# Area resistance of a sparse microbump layer

**Problem.** A silicon detector die is joined to its silicon readout die by indium bumps on a square lattice of pitch $p$. Each bump is a cylinder of radius $a$, height $t$ and conductivity $k_b$. Both dies have conductivity $k$, and the underfill is insulating. Show by two methods that for $a\ll p$ the area resistance of the layer is, to leading order in $a/p$,

$$R''=p^2\left[\frac{t}{\pi a^2k_b}+\frac{1}{2ka}\right],$$

and find when constriction outweighs conduction along the bump. State what each method assumes. (20 marks)

## Conventions and common set-up (3 marks)

Heat flow is steady, conductivities are constant, and bonds have no interface resistance. Each bump ends in a thin pad of radius $a$ that is isothermal. The dies are much thicker than $p$ and are treated as infinitely deep. A heat flow $Q$ passes through each bump, so the mean flux is $Q/p^2$.

Deep in each die the temperature is linear in depth. Let $\Delta T$ be the jump between the two linear profiles, extrapolated to the bonded faces. The area resistance is $R''=\Delta T/(Q/p^2)$; it excludes the one-dimensional resistance of the dies.

Take the receiving die, with depth $z\ge0$. Its field is the linear profile plus lateral Fourier modes that decay with depth and average to zero over a cell. The extrapolated temperature is therefore the mean $\bar T$ of the whole face, and the constriction drop is $T_{pad}-\bar T$. The other die gives the same drop with the signs reversed.

Write the heat flux entering through the pad as $Q\varphi(\mathbf x)$, with $\int\varphi\,d^2x=1$. Then

$$T(\mathbf x)-\bar T=Q\int K_p(\mathbf x-\mathbf x')\varphi(\mathbf x')\,d^2x',$$

where $K_p$ is the face temperature, relative to its mean, for a unit point input in every cell. An isolated point input on an insulated half-space gives $1/(2\pi k|\mathbf x|)$. Subtracting it removes the singularity at the origin. The remainder is smooth there, and scaling all lengths by $p$ gives

$$K_p(\mathbf x)=\frac{1}{2\pi k|\mathbf x|}+\frac{1}{kp}\,g(\mathbf x/p),\qquad |g|\le C\ \text{ for } |\mathbf x|\le p/2. \tag{1}$$

The constant $C$ does not depend on $a$. Take $a\le p/4$, so that (1) covers any two points of a pad.

Let $\varphi_p$ be the flux distribution of the isothermal pad in the lattice. By the maximum principle the pad is the hottest part of the receiving die, so $\varphi_p\ge0$.

## Method 1: spheroidal isotherms and reciprocity (6 marks)

**Isolated pad.** With $r$ the distance from the pad axis, introduce oblate spheroidal coordinates

$$r=a\sqrt{(1+\zeta^2)(1-\mu^2)},\qquad z=a\zeta\mu,\qquad \zeta\ge0,\ 0\le\mu\le1.$$

The pad is $\zeta=0$, and the insulated face outside it is $\mu=0$. The coordinates are orthogonal, with scale factors

$$h_\zeta=a\sqrt{\frac{\zeta^2+\mu^2}{1+\zeta^2}},\quad h_\mu=a\sqrt{\frac{\zeta^2+\mu^2}{1-\mu^2}},\quad h_\phi=a\sqrt{(1+\zeta^2)(1-\mu^2)}.$$

Try a temperature that depends on $\zeta$ alone. It satisfies the insulation condition at $\mu=0$ and makes the pad isothermal. The heat crossing a surface of constant $\zeta$ is

$$Q=-k\frac{dT}{d\zeta}\int_0^{2\pi}\!d\phi\int_0^1\!d\mu\,\frac{h_\mu h_\phi}{h_\zeta}
=-2\pi ka(1+\zeta^2)\frac{dT}{d\zeta}.$$

Since $h_\mu h_\phi/h_\zeta=a(1+\zeta^2)$ is free of $\mu$, Laplace's equation reduces to the statement that this $Q$ is independent of $\zeta$. Integration from the pad to infinity gives

$$T_{pad}-T_\infty=\frac{Q}{2\pi ka}\int_0^\infty\frac{d\zeta}{1+\zeta^2}=\frac{Q}{4ka}. \tag{2}$$

**Pad in the lattice.** Let $\varphi_0\ge0$ be the flux distribution of the isolated pad. Equation (2) says that, everywhere on the pad,

$$\int\frac{\varphi_0(\mathbf x')}{2\pi k|\mathbf x-\mathbf x'|}\,d^2x'=\frac{1}{4ka}.$$

The lattice pad is isothermal, so weighting its temperature with $\varphi_0$ does not change it. Using the symmetry of $K_p$ and then (1),

$$\frac{T_{pad}-\bar T}{Q}=\iint\varphi_0K_p\varphi_p
=\frac{1}{4ka}+O\!\left(\frac{1}{kp}\right).$$

The error bound holds because $\varphi_0$ and $\varphi_p$ are non-negative and integrate to 1.

**Series path.** The bump has isothermal ends and an insulated side. Its temperature is linear along the axis, and its drop is $Qt/(\pi a^2k_b)$. The same $Q$ crosses both dies and the bump, hence

$$\Delta T=Q\left[\frac{1}{4ka}+\frac{t}{\pi a^2k_b}+\frac{1}{4ka}\right]$$

to leading order. Division by $Q/p^2$ gives the stated $R''$.

## Method 2: least dissipation and projections (6 marks)

This method does not solve for the temperature field of the pad. For any flux distribution $\varphi$ on the pad with unit integral, define

$$\rho_p[\varphi]=\iint\varphi(\mathbf x)K_p(\mathbf x-\mathbf x')\varphi(\mathbf x')\,d^2x\,d^2x'.$$

The dissipation integral $\int|\mathbf q|^2/k\,dV$ of the die, beyond that of uniform flow, is $Q^2\rho_p$, so $\rho_p$ is never negative. For the isothermal pad, $\rho_p[\varphi_p]=(T_{pad}-\bar T)/Q$.

**Minimum property.** Put $\varphi=\varphi_p+\delta$ with $\int\delta=0$. The cross term is $2\int\delta\,(T_{pad}-\bar T)/Q=0$, since the pad temperature is constant. Thus $\rho_p[\varphi]=\rho_p[\varphi_p]+\rho_p[\delta]\ge\rho_p[\varphi_p]$.

**Isolated functional.** Let $\rho_\infty$ be the same functional with kernel $1/(2\pi k|\mathbf x|)$. The two-dimensional Fourier transform of $1/|\mathbf x|$ is $2\pi/\lambda$. With $F$ the transform of $\varphi$, in polar coordinates,

$$\rho_\infty[\varphi]=\frac{1}{4\pi^2k}\int_0^{2\pi}d\theta\int_0^\infty|F(\lambda,\theta)|^2\,d\lambda.$$

Along a fixed direction $\theta$, $F$ is the one-dimensional transform of the projection $P_\theta(s)$, the integral of $\varphi$ along the line perpendicular to that direction at offset $s$. Parseval's theorem gives

$$\int_0^\infty|F|^2\,d\lambda=\pi\int_{-a}^{a}P_\theta^2\,ds.$$

Because $\int_{-a}^aP_\theta\,ds=1$, the Cauchy–Schwarz inequality gives $\int P_\theta^2\,ds\ge1/(2a)$. Therefore

$$\rho_\infty[\varphi]\ge\frac{1}{4\pi^2k}\cdot2\pi\cdot\frac{\pi}{2a}=\frac{1}{4ka}. \tag{3}$$

Equality requires $P_\theta=1/(2a)$ for every direction. The distribution

$$\varphi_*(r)=\frac{1}{2\pi a\sqrt{a^2-r^2}}$$

achieves it: with $b^2=a^2-s^2$,

$$P_\theta(s)=\frac{1}{2\pi a}\int_{-b}^{b}\frac{dy}{\sqrt{b^2-y^2}}=\frac{1}{2a}.$$

**Pad in the lattice.** By (1), $\rho_p$ and $\rho_\infty$ differ by at most $C/(kp)$ for non-negative distributions of unit integral. Combining this with (3) and the minimum property,

$$\frac{1}{4ka}-\frac{C}{kp}\le\rho_p[\varphi_p]\le\rho_p[\varphi_*]\le\frac{1}{4ka}+\frac{C}{kp}.$$

Each die thus contributes $1/(4ka)$ to leading order.

**Bump by two bounds.** Let $\Delta T_b$ be the drop between the bump's isothermal ends. Its dissipation integral equals $Q\,\Delta T_b$. Every cross-section carries $Q$, so Cauchy–Schwarz over the section gives

$$Q\,\Delta T_b\ge\frac{Q^2t}{\pi a^2k_b}.$$

Every axial line spans $\Delta T_b$, so Cauchy–Schwarz along the line gives

$$Q\,\Delta T_b\ge\frac{k_b\pi a^2(\Delta T_b)^2}{t}.$$

The first inequality bounds $\Delta T_b$ from below and the second from above by the same value, $Qt/(\pi a^2k_b)$. Adding the bump and the two dies and multiplying by $p^2$ again gives

$$\boxed{R''=p^2\left[\frac{t}{\pi a^2k_b}+\frac{1}{2ka}\right]}$$

## Which term dominates? (2 marks)

The ratio of the bump term to the constriction term is $2kt/(\pi ak_b)$. Constriction is the larger term when

$$t<t_*=\frac{\pi ak_b}{2k}.$$

The pitch cancels from this criterion.

**Model example.** Take $a=$ 10 µm, $t=$ 6 µm and $p=$ 400 µm, with assumed conductivities $k_b=$ 80 W/(m K) for the bump and $k=$ 150 W/(m K) for the dies. The leading-order formula gives:

| Quantity | Value |
|---|---|
| Bump term, per bump | 239 K/W |
| Constriction term, both dies, per bump | 333 K/W |
| Area resistance $R''$ | 91.5 mm² K/W |
| Crossover height $t_*$ | 8.38 µm |

Here $t<t_*$, so constriction dominates in this model. A mean flux of 0.1 W/cm² produces a jump of 91.5 mK across the layer.

The bump term falls more steeply with radius than the constriction term, so constriction dominates for bumps wider than the crossing at $a=$ 7.16 µm. The curves show the two contributions to the leading-order $R''$ and their sum against $a$, with $t=$ 6 µm, $p=$ 400 µm, $k_b=$ 80 W/(m K) and $k=$ 150 W/(m K) held fixed.

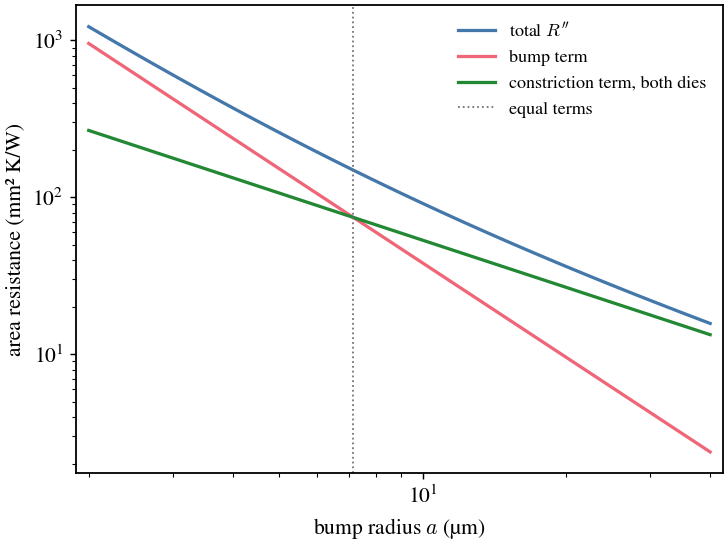

## What each route assumes (3 marks)

**Both routes** use the common set-up: steady linear conduction, deep dies of equal conductivity, perfect bonds, insulating underfill, isothermal pads and $a\ll p$. Equation (1) makes the relative error of the constriction term $O(a/p)$.

**Method 1** also needs a circular pad, because the spheroidal coordinates must fit its edge. It uses the symmetry of $K_p$ to carry the isolated solution into the lattice.

**Method 2** needs the symmetry and positivity of the dissipation functional. The circle enters through its width, which is $2a$ in every direction, and through the distribution $\varphi_*$ that attains the bound.

**If the isothermal pads are removed**, the flux must match point by point where bump and die meet. This restricts the flows admitted in the least-dissipation principle, so the resistance cannot fall: the boxed formula is a lower bound to leading order. A trial flow that is uniform in the bump and over both contacts gives an upper bound. Its projection is $P(s)=2\sqrt{a^2-s^2}/(\pi a^2)$, and each die then contributes

$$\frac{1}{2k}\int_{-a}^{a}P^2\,ds=\frac{8}{3\pi^2ka}.$$

The bump term is unchanged. The upper bound therefore multiplies the constriction term by $32/(3\pi^2)$, which is 1.081. Without the pads, the leading-order resistance lies between these two bounds.